# Estimating electron mobility across atomic steps

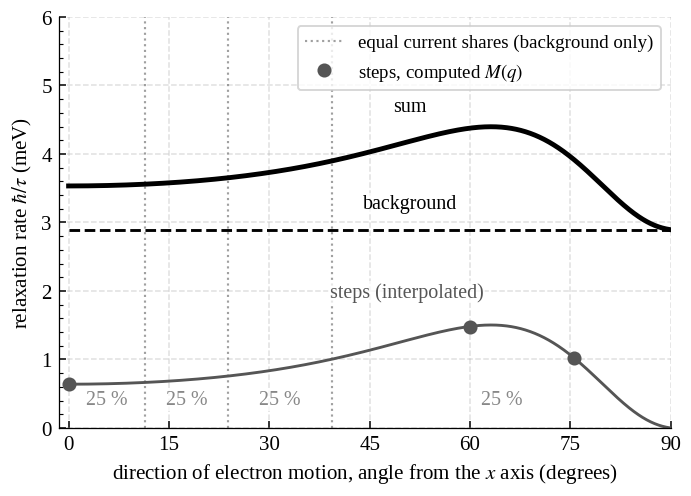

## Exercise

A gallium nitride transistor channel grown on a slightly tilted crystal lies on a staircase of atomic steps. The steps run along $y$; the $x$ axis crosses them. Their positions are irregular, but each step is treated as straight along its length. Such a step can reverse an electron's motion along $x$, but leaves its motion along $y$ unchanged.

The figure comes from a model of this channel for weak electric fields and electrons at the Fermi energy. It shows how fast the current *across* the steps relaxes, for each direction of electron motion. The rates are given as the energy $\hbar/\tau$, where $\tau$ is the relaxation time. "Background" stands for all other scattering, taken to be equal in all directions. The angles from 0° to 90° represent the full circle by symmetry.

With a field along $x$, electrons moving at angle $\theta$ contribute to the current in proportion to $\cos^2\theta\,\tau(\theta)$. One cosine measures how strongly the field acts on them, the other how much of their velocity points along $x$. The dotted lines divide the angles into four strips that would carry equal currents if only the background were present.

The background alone would give a mobility of 2000 cm²/Vs.

**(a)** Estimate the mobility across the steps, and the ratio of the mobility along them to the mobility across them.

**(b)** Suppose the background rate is reduced to one third, with the step scattering unchanged. By what factor does each of the two mobilities change?

## Solution

### (a) Four readings replace an integral

Within a strip, the steps reduce the current by the factor background rate divided by total rate. The strips have equal weight, so the mobility across the steps, $\mu_x$, follows from a plain average of four such factors:

$$
\frac{\mu_x}{2000\ \text{cm}^2/\text{Vs}}\approx\frac14\sum_{\text{strips}}\frac{\text{background}}{\text{sum}} .
$$

The dashed line lies at about 2.9 meV. In the three narrow strips the thick curve changes little, so a reading near the middle of each will do.

The wide strip needs more care. Its current is concentrated towards its left edge: $\cos^2\theta$ is 0.60 at 39°, but only 0.12 at 70°. A reading near 50° represents it better than one at its geometric middle.

| Strip | Sum (meV) | Background / sum |
|---|---:|---:|
| first | 3.55 | 0.82 |
| second | 3.6 | 0.81 |
| third | 3.75 | 0.77 |
| fourth | 4.2 | 0.69 |

The average is 0.77, so

$$
\mu_x\approx0.77\times2000\approx1540\ \text{cm}^2/\text{Vs}.
$$

Along the steps the mobility stays at 2000 cm²/Vs, because straight steps do not change the motion in that direction. The ratio is therefore $1/0.77\approx1.3$. Integrating over all angles gives 1547 cm²/Vs and a ratio of 1.29.

The hump in the thick curve has surprisingly little influence. Find its top and use that height for the whole fourth strip: the average falls by only about 0.01. Electrons moving in those directions are reversed more often than electrons that meet the steps head-on, but they carry little current across the steps to begin with.

### (b) A cleaner background exposes the steps

The dotted lines stay where they are. Reducing an isotropic background multiplies its current in every direction by the same factor, so the equal shares remain equal.

The new background rate is $2.9/3\approx0.97$ meV. To this we add the thin grey curve, read at the same four places:

| Strip | Steps (meV) | New sum (meV) | New background / sum |
|---|---:|---:|---:|
| first | 0.65 | 1.62 | 0.60 |
| second | 0.7 | 1.67 | 0.58 |
| third | 0.85 | 1.82 | 0.53 |
| fourth | 1.3 | 2.27 | 0.43 |

The average is now 0.535. The background alone would give 6000 cm²/Vs, so

$$
\mu_x\approx0.535\times6000\approx3200\ \text{cm}^2/\text{Vs}.
$$

The mobility along the steps triples, while the mobility across them only about doubles. Their ratio rises from 1.3 to about 1.9, although the staircase itself has not changed. A measured anisotropy therefore does not by itself tell how rough the steps are; one must also know how strong the other scattering is.

These numbers belong to a model with a chosen irregularity of the steps, not to a particular wafer. The grey curve is interpolated between the three computed points, and the possible effects of a regular step spacing are left out. The four-strip method itself needs only a relaxation rate for each direction, so another staircase with long, straight, irregular steps could be treated in the same way.